Three copper islands, A, B and C, sit on a chip at 50 mK, joined in a row by thin wires that end in a lead, also at 50 mK. Only A is heated. The blue curve is its electron temperature from a steady-state heat balance with typical copper values. What would happen if every wire were twice as long?

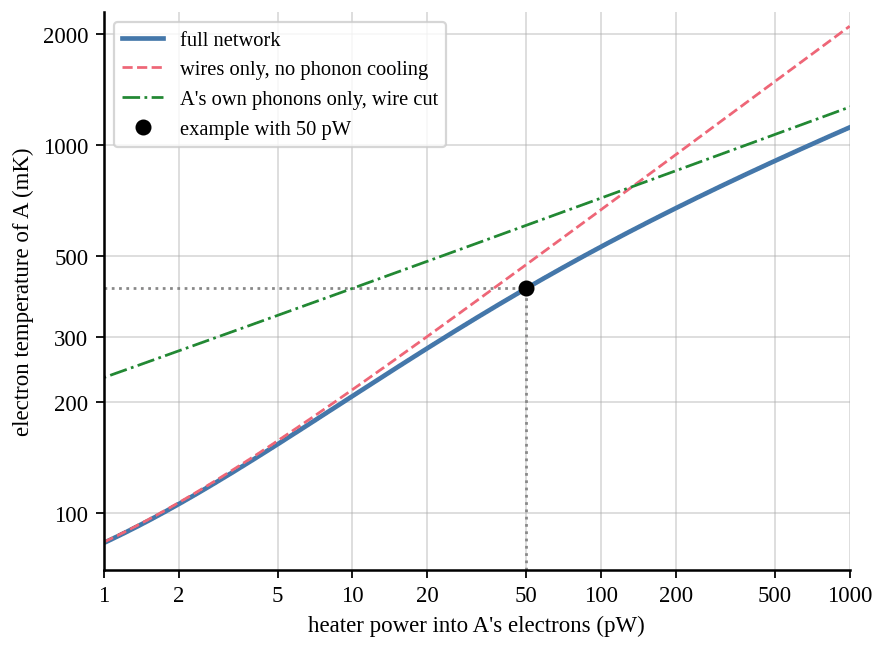

**Prediction:** the green curve stays where it is, since its wire is cut anyway. The red one moves left by a factor of two, because wires that conduct half as well need half the power for the same temperatures. The blue curve must settle below both, and its new position can be found from the old one.

A wire between temperatures $T_1$ and $T_2$ carries heat $K(T_1^2-T_2^2)$, where $K$ is inversely proportional to its length. Phonons lose heat to the chip roughly as $T^4$. Now halve $K$ and divide all island temperatures by $\sqrt2$:

- wire heat: $\tfrac12\times\tfrac12=\tfrac14$
- phonon heat: $\left(1/\sqrt2\right)^4=\tfrac14$

Every flow shrinks by the same factor, so the balance still holds, with a quarter of the heater power. Each point of the blue curve therefore moves left by a factor of 4 and down by a factor of $\sqrt2$.

To predict A's temperature at 50 pW with the long wires, start from the present blue curve at $4\times50=200$ pW. Read the temperature there and divide by $\sqrt2$. You should get roughly 475 mK, against the black dot's 407 mK. Doubling the resistance of every wire warms A by only about 17%, because the phonons take over part of the load.

The rule neglects the 50 mK surroundings and the small temperature difference between electrons and phonons, about 10 mK in A at the dot. It is good near 50 pW but fails towards the left edge, where the surroundings are no longer cold compared with A.